# Ballistic Ge/Si nanowire junction: how the critical current responds

A Ge/Si core-shell nanowire with a few open hole modes joins two superconducting leads. It has a critical current $I_c$ and a normal-state resistance $R_N$. **In which direction, and by how much, do $I_c$ and $I_cR_N$ move when we change the gate setting, the core radius, the temperature, the gap or the transmission, one at a time?**

## Model and conventions

- The Ge core is a cylinder of radius $R$ and length $L$, and the Si shell is a hard wall. The holes occupy one parabolic, spin-degenerate band of mass $m$. The gate sets their Fermi energy $E_F$, counted from the band edge into the band. There is no magnetic field.
- Both leads are s-wave superconductors with the same gap $\Delta$. The pair potential drops to zero in a step at each end of the wire. The phase difference is $\varphi$, and $e>0$.
- The junction is ballistic: it is smaller than the mean free path, and its modes enter the leads without reflection. Change 5 relaxes this premise.
- The junction is short: we work to zeroth order in $L/\xi$, where $\xi=\hbar v/\Delta$ and $v$ is the Fermi velocity of the slowest open mode.
- The Fermi level is far from every mode threshold on the scales $\Delta$ and $k_BT$, so transmissions are independent of energy.
- The levels are occupied in thermal equilibrium, with no constraint on fermion parity.

A transverse wave function is a Bessel function $J_\ell$ that vanishes at the wall, so the mode thresholds are

$$\varepsilon_{\ell n}=\frac{\hbar^2 j_{\ell n}^2}{2mR^2},\tag{1}$$

where $j_{\ell n}$ is the $n$th positive zero of $J_\ell$. A threshold with $\ell=0$ opens one mode, and one with $\ell>0$ opens two, with angular momenta $\pm\ell\hbar$. The number of open modes $N$ counts each spin pair once.

Our reference device has the assumed parameters $m$ = 0.1 $m_e$, $R$ = 10 nm, $L$ = 40 nm, $E_F$ = 80 meV and $\Delta$ = 0.2 meV, and it is at $T=0$. All numbers below belong to this model. Its lowest thresholds are:

| $(\ell,n)$ | $j_{\ell n}$ | $\varepsilon_{\ell n}$ (meV) | $N$ just above |
|---|---|---|---|
| (0,1) | 2.40 | 22.0 | 1 |
| (1,1) | 3.83 | 55.9 | 3 |
| (2,1) | 5.14 | 100 | 5 |
| (0,2) | 5.52 | 116 | 6 |

The reference device therefore has $N=3$. Over all the cases below, $L/\xi$ is at most 0.066, and the Fermi level stays at least 5.5 meV from every threshold.

## The result we reason from

Take one mode with transmission $\tau$ and reflection probability $\rho=1-\tau$. Its normal scattering matrix and the phase factors of the leads are

$$s=\begin{pmatrix}i\sqrt\rho&\sqrt\tau\\ \sqrt\tau&i\sqrt\rho\end{pmatrix},\qquad \Lambda=\begin{pmatrix}e^{i\varphi/2}&0\\0&e^{-i\varphi/2}\end{pmatrix}.$$

At an energy $0<E<\Delta$, each Andreev reflection contributes the amplitude $a=e^{-i\gamma}$, with $\cos\gamma=E/\Delta$. A round trip contains two such reflections and multiplies the wave by $a^2M$, where $M=\Lambda^*s\Lambda s^*$. Since $\det M=1$ and $\operatorname{tr}M=2-4\tau\sin^2(\varphi/2)$,

$$D=\det(1-a^2M)=(1-a^2)^2+4a^2\tau\sin^2(\varphi/2).$$

A bound state requires $D=0$, that is $\sin^2\gamma=\tau\sin^2(\varphi/2)$, which gives the Andreev level

$$E=\Delta\sqrt{1-\tau\sin^2(\varphi/2)}.\tag{2}$$

Above the gap, the $\varphi$-dependent part of the density of states is proportional to the energy derivative of $\arg D$. There $a$ is real and $D$ is positive, so the continuum carries no supercurrent.

The spin-degenerate level gives four many-body states, with energies $-E,0,0,E$. Their free energy is $F=-2k_BT\ln[2\cosh(E/2k_BT)]$. The current per mode is $(2e/\hbar)\,dF/d\varphi$, which also fixes our sign convention. For $N$ modes of equal transmission,

$$I=\frac{Ne\Delta^2\tau\sin\varphi}{2\hbar E}\tanh\frac{E}{2k_BT},\qquad \frac1{R_N}=\frac{2e^2}{h}N\tau,\tag{3}$$

where the second relation is the Landauer formula. At $\tau=1$ the level is $E=\Delta|\cos(\varphi/2)|$, and (3) becomes the Kulik–Omelyanchuk relation for a clean contact (KO-2):

$$IR_N=\frac{\pi\Delta}{e}\sin\frac\varphi2\,\tanh\frac{\Delta\cos(\varphi/2)}{2k_BT}.\tag{4}$$

At $T=0$ the hyperbolic tangent equals 1 for $|\varphi|<\pi$. The current approaches its upper bound as $\varphi\to\pi$ from below, so

$$I_c=NI_0,\qquad I_0=\frac{e\Delta}{\hbar},\qquad I_cR_N=\frac{\pi\Delta}{e}.\tag{5}$$

The critical current is quantized in units of $I_0$. In the tunnel limit $\tau\to0$, (3) gives $I=\tfrac12N\tau I_0\sin\varphi$ at $T=0$. Its product $I_cR_N=\pi\Delta/2e$ is half the ballistic one.

For the reference device, $I_0$ = 48.7 nA, $I_c$ = 146 nA, $R_N$ = 4.30 kΩ and $I_cR_N$ = 0.628 mV.

## Change 1: move the Fermi level with the gate

**Reasoning.** In (5), $E_F$ enters through $N$, and neither the velocity nor the density of the holes appears. Adding holes therefore does nothing until a threshold is crossed, and then $I_c$ rises by $I_0$ per new mode. The thresholds on either side of the reference point are both doublets, so the first step is $+2/3$ of $I_c$ going up and $-2/3$ going down. Since $R_N\propto1/N$, the product $I_cR_N$ stays fixed.

**Calculation.** The plateau $N=3$ extends from 55.9 to 100 meV.

- At $E_F$ = 95 meV we are still on it, and $I_c$ is unchanged.
- At 110 meV, $N=5$ and $I_c$ = 243 nA.
- At 40 meV, $N=1$ and $I_c$ = 48.7 nA.

## Change 2: make the core thinner

**Reasoning.** By (1), a mode is open when $j_{\ell n}<k_FR$, with $k_F=\sqrt{2mE_F}/\hbar$. At fixed $E_F$, multiplying $R$ by a factor changes $N$ in the same way as multiplying $E_F$ by the square of that factor. A thinner core thus leaves $I_c$ unchanged until the $\ell=1$ doublet closes, and then removes two thirds of it.

**Calculation.** The reference device has $k_FR$ = 4.58. The doublet closes at $R=j_{11}/k_F$ = 8.36 nm.

- At $R$ = 9 nm, $k_FR$ = 4.12 exceeds $j_{11}$. The cross-section has shrunk by 19%, and $I_c$ has not moved.
- At $R$ = 8 nm, $k_FR$ = 3.67 lies below $j_{11}$. The cross-section has shrunk by 36%, and $I_c$ has fallen to 48.7 nA.

In both cases $I_cR_N$ keeps its reference value.

## Change 3: warm the junction at fixed gap

**Reasoning.** Write $\theta=k_BT/\Delta$ and $c=\cos(\varphi/2)$. For $0<\varphi<\pi$, (4) reads

$$\frac{I}{NI_0}=\sqrt{1-c^2}\,\tanh\frac{c}{2\theta}.\tag{6}$$

Warming lowers the hyperbolic tangent at every such phase, so $I_c$ falls. The zero-temperature maximum lies at $c\to0$, where the level energy $\Delta c$ vanishes and thermal occupation cancels the current. The maximum must therefore move away from $\varphi=\pi$.

For $\theta\ll c\ll1$, the fractional loss of current is approximately $c^2/2+2e^{-c/\theta}$. The first term is the cost of leaving $\pi$, and the second comes from thermal occupation. The sum is smallest at $c=\theta w$, where $we^w=2/\theta^2$, so $w$ is the Lambert function of $2/\theta^2$. The predicted loss is

$$1-\frac{I_c}{NI_0}\approx\frac{\theta^2}{2}\,w(w+2).\tag{7}$$

This is a $T^2$ law with logarithmic factors. It predicts a loss of 3.61% at 0.1 K and 16.3% at 0.3 K.

**Calculation.** Setting the derivative of (6) to zero gives

$$\theta c\,\sinh(c/\theta)=1-c^2.\tag{8}$$

On $0<c<1$ the left side rises from zero and the right side falls to zero, so there is one root. It fixes the phase $\varphi_c$ of the maximum, and inserting it in (6) gives $I_c$.

| $T$ (K) | $\theta$ | $\varphi_c/\pi$ | $I_c$ (nA) | loss |
|---|---|---|---|---|
| 0.1 | 0.0431 | 0.854 | 141 | 3.61% |
| 0.3 | 0.129 | 0.714 | 123 | 16.0% |

Because $R_N$ is unchanged, $I_cR_N$ falls by the same fraction. Equation (8) does not contain $N$, so every mode still adds the same current, now smaller than $I_0$.

## Change 4: use leads with a larger gap

**Reasoning.** At $T=0$, (5) makes $I_c$ proportional to $\Delta$. At $T>0$ a larger gap also lowers $\theta$, so $I_c$ grows faster than in proportion. Since (6) is stationary in $c$ at the maximum, we may differentiate at fixed $c$:

$$\nu=\frac{d\ln I_c}{d\ln\Delta}=1+\frac{c/\theta}{\sinh(c/\theta)}=\frac{1}{\sin^2(\varphi_c/2)}.\tag{9}$$

The last step uses (8). The middle form shows that $1<\nu<2$. At 0.3 K, $\nu$ = 1.23. Raising the gap to 0.24 meV, by 20%, should multiply $I_c$ by about the $\nu$th power of the gap ratio, a gain of 25.2%.

**Calculation.** At $T=0$, $I_c$ rises by 20% to 175 nA. At 0.3 K, solving (8) again takes $I_c$ from 123 to 153 nA, a gain of 24.7%. The resistance does not change.

The exponent also gives the extra loss in change 3 when the gap follows the weak-coupling BCS equation

$$\ln\frac{\Delta(0)}{\Delta(T)}=2\int_0^\infty\frac{du}{\exp[\Delta(T)\cosh u/k_BT]+1}.$$

To first order in the drop of the gap, we put $\Delta(0)$ on the right and find a drop of 0.039% at 0.3 K. Multiplied by $\nu$, this lowers $I_c$ by a further 0.048%, less than a hundredth of the loss from thermal occupation.

## Change 5: put a scatterer in the wire

**Reasoning.** Let each of the three modes have a small reflection probability $\rho$, at $T=0$. By (2), the level now has a smooth minimum $\Delta\sqrt\rho$ at $\varphi=\pi$. Its slope, and with it the current, vanishes where the ballistic current was largest, so $I_c$ falls.

For $\rho\ll c^2\ll1$, expanding (3) gives a fractional loss of approximately $c^2/2+\rho/(2c^2)$. This is smallest at $c^2=\sqrt\rho$, where it equals $\sqrt\rho$. The conductance loses the smaller fraction $\rho$, so $I_cR_N$ falls too.

**Calculation.** Put $y=E/\Delta$. Equation (2) gives $\tau\sin^2(\varphi/2)=1-y^2$ and $\tau\cos^2(\varphi/2)=y^2-\rho$, so (3) at $T=0$ becomes

$$\left(\frac{I}{NI_0}\right)^2=1+\rho-y^2-\frac{\rho}{y^2}.$$

The maximum lies at $y^2=\sqrt\rho$, and for any $0<\tau<1$

$$I_c=NI_0\,(1-\sqrt\rho),\qquad I_cR_N=\frac{\pi\Delta}{e}\,\frac{1}{1+\sqrt\rho}.\tag{10}$$

The product runs from the ballistic value at $\rho\to0$ to the tunnel value at $\rho\to1$.

- At $\tau$ = 0.99, the conductance falls by 1.0%, $I_c$ by 10.0% and $I_cR_N$ by 9.1%.
- At $\tau$ = 0.9, the conductance falls by 10.0%, $I_c$ by 31.6% and $I_cR_N$ by 24.0%.

## The responses side by side

Each row differs from the reference device in one parameter.

| Change | $N$ | $I_c$ (nA) | $R_N$ (kΩ) | $I_cR_N$ (mV) |
|---|---|---|---|---|
| Reference | 3 | 146 | 4.30 | 0.628 |
| $E_F$ = 110 meV | 5 | 243 | 2.58 | 0.628 |
| $R$ = 8 nm | 1 | 48.7 | 12.9 | 0.628 |
| $T$ = 0.3 K | 3 | 123 | 4.30 | 0.528 |
| $\Delta$ = 0.24 meV | 3 | 175 | 4.30 | 0.754 |
| $\tau$ = 0.9 | 3 | 99.9 | 4.78 | 0.477 |

Within the model, the pair $R_N$ and $I_cR_N$ separates three kinds of change. A change in the number of modes moves $R_N$ and leaves the product fixed. A change of temperature or gap moves the product and leaves $R_N$ fixed. A scatterer raises $R_N$ and lowers the product.

Compared with the reference device, a warm junction and one with a scatterer both lose most of their current near $\varphi=\pi$, as the current–phase relation (3) shows for $N=3$ and $\Delta$ = 0.2 meV. The reference current rises all the way to $NI_0$ as $\varphi\to\pi$, whereas either change forces the current to zero there and leaves a lower maximum, $I_c$, at a smaller phase. This maximum is 123 nA at $\varphi/\pi$ = 0.714 for $T$ = 0.3 K, and 99.9 nA at $\varphi/\pi$ = 0.674 for $\tau$ = 0.9.

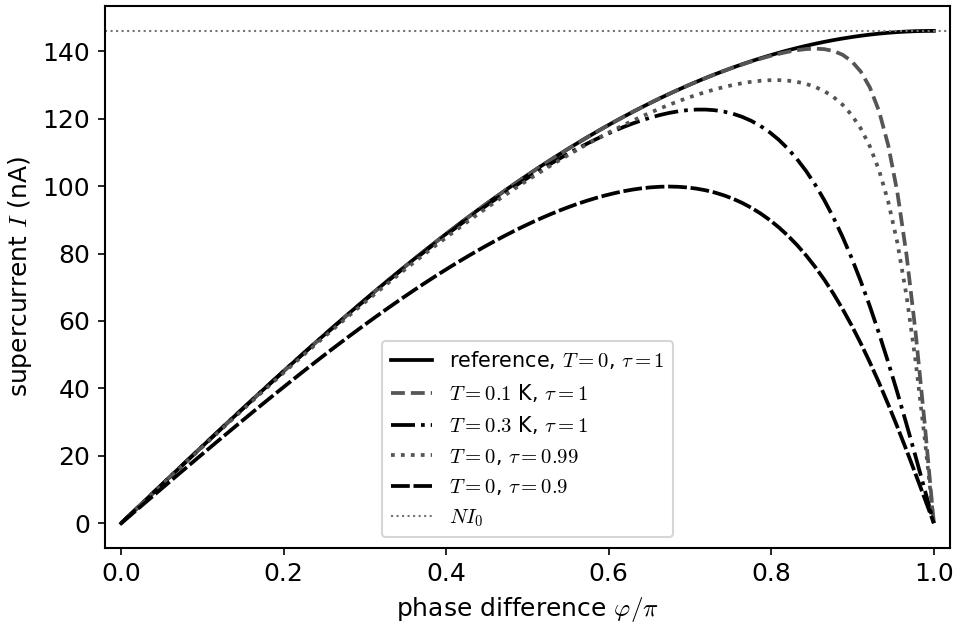

